Dear colleague,

When the target electrons are bound as classical oscillators, a fast positive pion loses more energy per unit path than a negative pion of the same speed. The difference comes from the Barkas term, the part of the stopping force that is cubic in the projectile charge. I derive it first from the energy left in the oscillator, and then from the drag on the projectile.

## Model and conventions

The projectile carries $z$ elementary charges $q_e$ and is heavy enough to keep a straight path and a constant speed $v\ll c$. Write $e^2=q_e^2/4\pi\varepsilon_0$ and $Q=ze^2$, so that $Q>0$ means attraction of the electron. The electron has mass $m$, is bound isotropically and without damping at angular frequency $\omega$, and initially rests at the origin. With $x$ across the track and $y$ along it, the projectile is at $\mathbf R=(b,vt)$, where $b$ is the impact parameter. The electron's displacement $\mathbf r=(x,y)$ obeys

$$m(\ddot{\mathbf r}+\omega^2\mathbf r)=\mathbf F=Q\,\frac{\mathbf R-\mathbf r}{|\mathbf R-\mathbf r|^3}.\tag{1}$$

Let $W(b)$ be the energy transferred. For $n$ independent electrons per unit volume, the stopping force $S$ and the stopping number $L$ are

$$S=2\pi n\int W\,b\,db=\frac{4\pi nQ^2}{mv^2}\,L,\qquad L=\frac{mv^2}{2Q^2}\int W\,b\,db.\tag{2}$$

Collisions with $b$ above a cutoff $a$ are called distant. Define

$$\xi=\frac{\omega b}{v},\quad \xi_a=\frac{\omega a}{v},\quad \kappa=\frac{Q\omega}{mv^3},\quad \epsilon=\frac{|Q|}{mv^2a},\quad W_R=\frac{2Q^2}{mv^2b^2}.$$

Expand $W=W_2+W_3+\dots$, with $W_j\propto z^j$. Both routes will give, for $\xi\ll1$,

$$W_3=\frac{3\pi}{2}\,\kappa\,W_R.\tag{3}$$

For $\xi_a\ll1$ and $\epsilon\ln(1/\xi_a)\ll1$, the resulting distant contribution to $L$ is

$$\boxed{\;\Delta L_{\rm d}=\frac{3\pi}{2}\,\frac{ze^2\omega}{mv^3}\,\ln\frac{v}{\omega a}\;}\tag{4}$$

to logarithmic accuracy, which means that a constant added to the logarithm is dropped.

## First route: the energy left in the oscillator

### Expansion in the charge

By (1), the time derivative of $(\dot{\mathbf r}-i\omega\mathbf r)e^{i\omega t}$ is $\mathbf Fe^{i\omega t}/m$. The oscillator energy is $\tfrac12m|\dot{\mathbf r}-i\omega\mathbf r|^2$, so

$$W=\frac1{2m}\left|\int_{-\infty}^{\infty}\mathbf F\,e^{i\omega t}\,dt\right|^2.\tag{5}$$

Put $s=vt/b$ and expand the force to first order in the displacement, $\mathbf F=(Q/b^2)(\mathbf f+\mathsf g\,\mathbf r/b)$, where

$$\mathbf f=\frac{1}{(1+s^2)^{3/2}}\begin{pmatrix}1\\ s\end{pmatrix},\qquad \mathsf g=\frac1{(1+s^2)^{5/2}}\begin{pmatrix}2-s^2&3s\\3s&2s^2-1\end{pmatrix}.$$

To first order in $Q$ the displacement is $\mathbf r=(Q/mv^2)\boldsymbol\rho$, where $\boldsymbol\rho$ is the retarded solution of $\boldsymbol\rho''+\xi^2\boldsymbol\rho=\mathbf f$. The force through second order is therefore

$$\mathbf F=\frac Q{b^2}\left(\mathbf f+\frac{Q}{mv^2b}\,\mathsf g\boldsymbol\rho\right).\tag{6}$$

### Fourier transforms

Use the convention $\tilde h(k)=\int h(s)e^{iks}ds$. With the modified Bessel functions $K_0$ and $K_1$, define an even and an odd function of $k$,

$$A_k=|k|K_1(|k|),\qquad B_k=kK_0(|k|),\qquad \frac{dA_k}{dk}=-B_k.$$

By Basset's integral, the transforms of $(1+s^2)^{-1/2}$ and $(1+s^2)^{-3/2}$ are $2K_0(|k|)$ and $2A_k$. The component $f_y$ is minus the derivative of the first of these functions of $s$, while $g_{xy}=-f_x'$, $g_{yy}=-f_y'$ and $g_{xx}+g_{yy}=f_x$. Hence

$$\tilde{\mathbf f}(k)=2\begin{pmatrix}A_k\\ iB_k\end{pmatrix},\qquad \tilde{\mathsf g}(q)=2\begin{pmatrix}A_q+qB_q&iqA_q\\ iqA_q&-qB_q\end{pmatrix}.$$

The first term of (6), inserted in (5), gives $W_2=W_R(A_\xi^2+B_\xi^2)$. Its distant contribution to the stopping number is

$$L_{\rm d}=\int_{\xi_a}^\infty(A_\xi^2+B_\xi^2)\,\frac{d\xi}{\xi}=\xi_aK_0(\xi_a)K_1(\xi_a)\simeq\ln\frac1{\xi_a},\tag{7}$$

where the last form has logarithmic accuracy.

The cross term between the two parts of (6) is the cubic term:

$$W_3=\frac{Q^3}{m^2v^4b^3}\,w(\xi),\qquad w=\operatorname{Re}\left[\tilde{\mathbf f}(\xi)^*\cdot\widetilde{\mathsf g\boldsymbol\rho}\,(\xi)\right].\tag{8}$$

The retarded solution has $\tilde{\boldsymbol\rho}(k)=\tilde{\mathbf f}(k)/[\xi^2-(k+i0)^2]$. By the convolution theorem, the transform of $\mathsf g\boldsymbol\rho$ at $\xi$ is $\int\tilde{\mathsf g}(q)\tilde{\boldsymbol\rho}(k)\,dk/2\pi$, with $q=\xi-k$. Multiplying out gives $\tilde{\mathbf f}(\xi)^*\cdot\tilde{\mathsf g}(q)\tilde{\mathbf f}(k)=8N$, where

$$N=A_\xi\left[(A_q+qB_q)A_k-qA_qB_k\right]+qB_\xi\left[A_qA_k-B_qB_k\right].$$

Since $N$ is real, the delta-function parts of the poles at $k=\pm\xi$ are imaginary and drop out of (8). What remains is a principal value,

$$w(\xi)=\frac4\pi\,\mathrm P\!\int_{-\infty}^{\infty}\frac{N}{\xi^2-k^2}\,dk.\tag{9}$$

### The limit of small $\xi$

At $\xi=0$ the numerator becomes $N_0=A_k^2+2kA_kB_k$, and

$$\frac{N_0-1}{k^2}=-\frac{d}{dk}\,\frac{A_k^2-1}{k}.$$

The function $(A_k^2-1)/k$ vanishes at zero and at infinity, so the left side integrates to zero. The principal value of $\int dk/(\xi^2-k^2)$ is also zero. We may therefore replace the integrand of (9) by

$$D=\frac{N-1}{\xi^2-k^2}+\frac{N_0-1}{k^2}.$$

Split the range at $|k|=\sqrt\xi$. In the outer part, expand in $\xi$ at fixed $k$. Because $N$ is unchanged when $\xi$ and $k$ both change sign, the terms of first order in $\xi$ are odd in $k$ and cancel. The rest of $D$ is of order $\xi^2/k^2$ and contributes at most of order $\xi^{3/2}$, both up to logarithms.

In the inner part, use the small-argument forms

$$A_k\simeq1+\tfrac12k^2\left(\ell_k-\tfrac12\right),\qquad B_k\simeq-k\ell_k,\qquad \ell_k=\ln\frac{|k|}{2}+\gamma,$$

with $\gamma$ Euler's constant. They give

$$N-1\simeq-\tfrac12q^2\ln|q|+\left(\xi k-\tfrac12k^2\right)\ln|k|+\Pi(k),$$

where $\Pi$ is a quadratic polynomial whose $k^2$ coefficient does not depend on $\xi$. Since $\xi^2-k^2=q(2\xi-q)$, partial fractions yield

$$D\simeq\frac{c_0\xi^2+c_1\xi k}{\xi^2-k^2}+\frac12\ln\left|\frac qk\right|-\frac{\xi\ln|q|}{2\xi-q}+\frac{\left(\xi k-\tfrac12\xi^2\right)\ln|k|}{\xi^2-k^2},\tag{10}$$

with $c_0$ and $c_1$ independent of $k$. The omitted terms of $N$ are of fourth order in $k$ and $\xi$, so they contribute at most of order $\xi^{3/2}$, up to logarithms. Extending the integral of (10) symmetrically to infinity makes an error of the same order.

The first term of (10) has zero principal value. The second is the difference between a logarithm and its shifted copy, and integrates to zero between symmetric limits. For the other two we need, for $\mu>0$,

$$J(\mu)=\mathrm P\!\int_{-\infty}^\infty\frac{\ln|k|}{\mu^2-k^2}\,dk=\frac4\mu\int_0^1\frac{\ln p}{1-p^2}\,dp=-\frac4\mu\sum_{j=0}^\infty\frac1{(2j+1)^2}=-\frac{\pi^2}{2\mu}.$$

Here $|k|=\mu p$, and the range $p>1$ has been folded onto $p<1$ by $p\to1/p$.

The even part of $1/(2\xi-q)$ in $q$ is $2\xi/(4\xi^2-q^2)$, so the third term of (10) gives $-2\xi^2J(2\xi)=\pi^2\xi/2$. The even part of the fourth gives $-\tfrac12\xi^2J(\xi)=\pi^2\xi/4$. Thus

$$w\simeq\frac4\pi\left(\frac{\pi^2}{2}+\frac{\pi^2}{4}\right)\xi=3\pi\xi.\tag{11}$$

Numerical integration of $D$ over $|k|<\tfrac12$, with the series of $A_k$ and $B_k$ kept through fourth order, at $\xi$ = 0.001 gives a ratio $w/3\pi\xi$ of 1.00. Inserting (11) in (8) gives $W_3=3\pi Q^3\omega/m^2v^5b^2$, which is (3).

### The sum over impact parameters

Equations (2) and (8) give

$$\Delta L_{\rm d}=\frac\kappa2\int_{\xi_a}^\infty\frac{w(\xi)}{\xi^2}\,d\xi.\tag{12}$$

Each term of $N$ contains $A_\xi$ or $B_\xi$, which fall exponentially at large $\xi$, so the integral converges at its upper end. At the lower end, (11) supplies $3\pi\ln(1/\xi_a)$, while the remainder of $w$ adds an amount that stays finite as $\xi_a\to0$. This proves (4).

## Second route: the drag on the projectile

### Energy transfer as a longitudinal impulse

The interaction energy $U=-Q/|\mathbf R-\mathbf r|$ depends on time through $vt-y$. The electron's total energy, including $U$, therefore changes at the rate $\partial U/\partial t=-v\,\partial U/\partial y=vF_y$. Since $U$ vanishes long before and long after the collision,

$$W=v\int_{-\infty}^\infty F_y\,dt.\tag{13}$$

The reaction to $F_y$ is the drag on the projectile, so (13) is the work done against that drag.

For a free electron, Rutherford's formula gives the deflection $\theta$ in the projectile's frame as $\tan(\theta/2)=Q/mv^2b$. The impulses are $p_x=mv\sin\theta$ and $p_y=mv(1-\cos\theta)$, or

$$p_x=\frac{2Q}{bv}+O(Q^3),\qquad p_y=\frac{2mv}{1+(mv^2b/Q)^2}=\frac{2Q^2}{mv^3b^2}+O(Q^4).\tag{14}$$

The transfer $vp_y$ is even in $Q$, with leading term $W_R$. A cubic term must therefore come from the difference between bound and free motion.

For $\xi\ll1$ the passage, lasting about $b/v$, is short compared with $1/\omega$. During the passage the restoring force is a regular perturbation proportional to $\omega^2$. Terms linear in $\omega$ arise instead from the approach and the departure, which last about $1/\omega$. To find them we need three integrals:

$$I_1=\int_0^\infty\frac{1-\cos u}{u^2}\,du=\frac\pi2,\qquad I_2=\int_0^\infty\frac{u-\sin u}{u^3}\,du=\frac\pi4,\qquad I_3=\int_0^\infty\frac{u^2-\sin^2u}{u^4}\,du=\frac\pi3.$$

One integration by parts turns $I_1$ into Dirichlet's integral $\int_0^\infty(\sin u/u)\,du=\pi/2$. The same operation gives $I_2=I_1/2$ and $I_3=4I_2/3$.

### The approach

At a time $\tau\gg b/v$ before closest approach, the force to first order in $Q$ is

$$F_x=\frac{Qb}{v^3\tau^3},\qquad F_y=-\frac{Q}{v^2\tau^2}.$$

An impulse $F\,d\tau$ delivered then leaves a bound electron, at $t=0$, with displacement $F\,d\tau\,\sin(\omega\tau)/m\omega$ and velocity $F\,d\tau\cos(\omega\tau)/m$. For a free electron the corresponding values are $F\,d\tau\,\tau/m$ and $F\,d\tau/m$. The free motion is already contained in (14), so we need the differences, bound minus free:

$$\delta x=\frac{Qb}{mv^3}\int_0^\infty\frac{\sin(\omega\tau)/\omega-\tau}{\tau^3}\,d\tau=-I_2\,\kappa b=-\frac\pi4\kappa b,$$

$$\delta\dot y=\frac{Q}{mv^2}\int_0^\infty\frac{1-\cos\omega\tau}{\tau^2}\,d\tau=I_1\,\kappa v=\frac\pi2\kappa v.$$

Both integrands are finite at $\tau=0$, so using the far form of the force down to $\tau=0$ makes a relative error of order $\xi$.

The other two differences do not enter at this order. A longitudinal offset shifts the moment of the passage without changing its impulse. The transverse velocity difference involves $\int(\cos\omega\tau-1)\,d\tau/\tau^3$, cut off at $b/v$, and is of order $\omega^2$ up to a logarithm.

The electron thus enters the passage like a free electron with impact parameter and relative speed

$$b'=b-\delta x=b\left(1+\frac\pi4\kappa\right),\qquad v'=v-\delta\dot y=v\left(1-\frac\pi2\kappa\right).$$

For a positive projectile, the binding holds the electron farther from the track and lowers the relative speed. We insert $b'$ and $v'$ in $p_y$, while the prefactor in (13) remains the laboratory speed $v$:

$$W_{\rm orbit}=v\,\frac{2Q^2}{mv'^3b'^2}=W_R\left(1+\frac{3\pi}2\kappa-\frac\pi2\kappa\right)=W_R(1+\pi\kappa).\tag{15}$$

### The departure

Equation (15) counts the impulse along a complete free orbit, including its outgoing branch. On that branch we must still replace free motion by bound motion. For $t\gg b/v$,

$$F_y=\frac{Q\,(vt-y)}{[(vt-y)^2+(b-x)^2]^{3/2}}=\frac{Q}{v^2t^2}\left[1+\frac{2y}{vt}-\frac{3(b-x)^2}{2v^2t^2}+\dots\right].\tag{16}$$

The term sought is proportional to $Q^3/b^2$. At times of order $1/\omega$, inverse powers of $b$ enter (16) through the impulses (14). Two pieces then have the required form: the term in $y$, through $p_y=W_R/v$, and the term in $x^2$, through $p_x^2=2mW_R$. The other cubic terms lack the factor $1/b^2$ and are smaller by powers of $\xi$, up to logarithms. The same holds for the direct change of the impulse during the approach, when the electron has not yet received these kicks.

After the passage, the kicks produce the motion

$$x=\frac{p_x}{m}\frac{\sin\omega t}{\omega},\qquad y=\frac{p_y}{m}\frac{\sin\omega t}{\omega},$$

in place of the free motion $p_xt/m$ and $p_yt/m$. The resulting change in (13) is

$$\delta W=\frac{QW_R}{mv^3}\int_0^\infty\left[2\,\frac{\sin(\omega t)/\omega-t}{t^3}-3\,\frac{\sin^2(\omega t)/\omega^2-t^2}{t^4}\right]dt.$$

With $u=\omega t$ this becomes

$$\delta W=\kappa W_R\,(3I_3-2I_2)=\frac\pi2\kappa W_R.\tag{17}$$

Adding (15) and (17) gives $W=W_R(1+3\pi\kappa/2)$ through first order in $\omega$, which is (3) again.

For the sum over impact parameters, take as a premise that the transfer dies away once the passage lasts longer than $1/\omega$. Cutting off (2) at $b=v/\omega$ gives

$$\Delta L_{\rm d}=\frac{3\pi}2\kappa\int_a^{v/\omega}\frac{db}b=\frac{3\pi}{2}\kappa\ln\frac{v}{\omega a}.$$

A numerical factor in the upper limit would add a constant to the logarithm, so this is (4) to the stated accuracy.

## What each route assumes

**Both routes** use the model (1): a heavy nonrelativistic projectile on a straight path, and independent, isotropic, undamped classical oscillators initially at rest. Both take $a$ as given from outside the model and require $\xi_a\ll1$ for the logarithm to dominate.

**The first route** expands in the charge from the start, so it needs the displacement to be small compared with the distance to the projectile. At closest approach the retarded solution gives $|\rho_x|\le1$ and $\rho_y=-B_\xi/\xi=-K_0(\xi)$, which grows as $\ln(1/\xi)$ in magnitude at small $\xi$. Afterwards the kick displaces the electron by at most $|p_x|t/m$ while the distance grows as $vt$, a ratio of at most $2\epsilon$. The condition $\epsilon\ln(1/\xi_a)\ll1$ covers both stages.

This route places no restriction on $\xi$ in reaching (9). It therefore derives the cutoff near $v/\omega$, and the full integral (12) determines the constant beside the logarithm.

**The second route** assumes the separation of time scales, $\xi\ll1$, from the start, and keeps the terms linear in $\omega$. It takes the passage from Rutherford's formula and then expands for small deflection, which requires $\epsilon\ll1$. Linearising in the shifts of $b$ and $v$ requires $|\kappa|\ll1$, which follows from $|\kappa|=\epsilon\xi_a$.

Its upper cutoff is a premise, so it leaves the constant beside the logarithm open. It resolves the coefficient into three parts: $3\pi/2$ from the changed relative speed, $-\pi/2$ from the changed impact parameter, and $\pi/2$ from the departure.

**The close collisions**, with $b<a$, are covered by neither route and need two further premises. The first is the choice $a=\sqrt{\hbar/2m\omega}$, the root-mean-square displacement along one axis in the oscillator's quantum ground state. For $|z|e^2/\hbar v\ll1$ and $2mv^2\gg\hbar\omega$, the leading stopping number is Bethe's logarithm, and with this $a$

$$L_0=\ln\frac{2mv^2}{\hbar\omega}=2\ln\frac{v}{\omega a}.$$

By (7), distant collisions then supply half of $L_0$, and (4) becomes $\Delta L_{\rm d}=(3\pi/4)\kappa L_0$.

The second premise is Lindhard's equal close-collision part. It amounts to giving the other half of $L_0$ the same fractional correction $3\pi\kappa/2$, which by (3) is independent of $b$ for distant collisions with $\xi\ll1$. Under this premise the total is

$$\Delta L\simeq2\Delta L_{\rm d}=\frac{3\pi}2\,\frac{ze^2\omega}{mv^3}\,L_0.\tag{18}$$

## Positive against negative pions

Compare $z=+1$ with $z=-1$ at equal speed, and let $\kappa$ and $\Delta L$ now denote the values for $z=+1$. The stopping forces $S_\pm$ are proportional to $L_0\pm\Delta L$, so their fractional difference is

$$\eta=\frac{S_+-S_-}{\tfrac12(S_++S_-)}=\frac{2\Delta L}{L_0}.$$

The distant term alone gives $\eta_{\rm d}=3\pi\kappa/2$, and (18) gives $\eta=3\pi\kappa$. The electron density and the logarithm cancel in both.

In place of your aluminium target I take a model metal whose electrons share one assumed oscillator energy $\hbar\omega$ of 150 eV, which makes $a$ equal to 15.9 pm. The table holds the leading-logarithm values for this model, and they are not material data for aluminium.

| $v/c$ | $\kappa$ | $L_0$ | $\Delta L_{\rm d}$ | $\eta_{\rm d}$ (%) | $\eta$ from (18) (%) |
|---|---|---|---|---|---|
| 0.1 | 0.00214 | 4.22 | 0.021 | 1.0 | 2.0 |
| 0.15 | 6.35 × 10⁻⁴ | 5.03 | 0.0075 | 0.30 | 0.60 |
| 0.2 | 2.68 × 10⁻⁴ | 5.61 | 0.0035 | 0.13 | 0.25 |

At the lowest speed, the parameters required to be small are 0.12 for $\xi_a$, 0.037 for $\epsilon\ln(1/\xi_a)$ and 0.073 for $e^2/\hbar v$. In this model the positive pion has the larger stopping force, by a fraction that falls as $v^{-3}$ and that the close-collision premise doubles.

The plot below shows this fraction against $v/c$ for the assumed $\hbar\omega$ of 150 eV, both from the distant term alone and from (18). Between $v/c$ = 0.1 and 0.2, the distant value $\eta_{\rm d}$ drops from 1.0% to 0.13%. The lower curve follows from either route, while the gap between the curves rests on Lindhard's equal close-collision part.

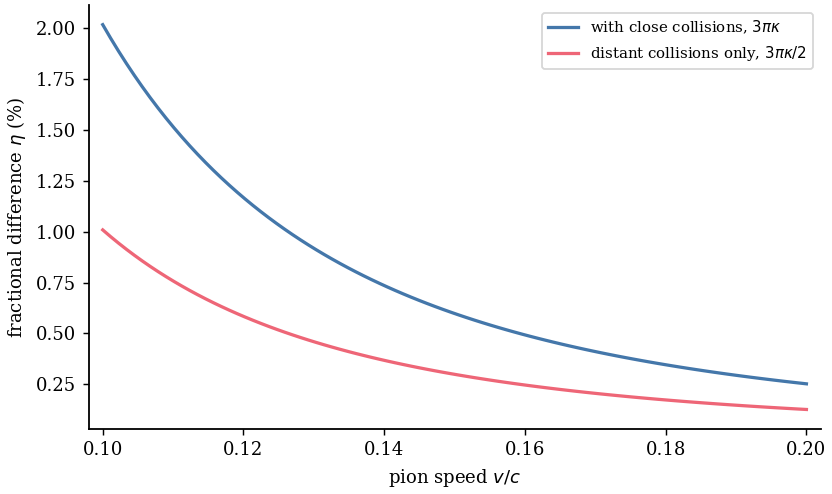

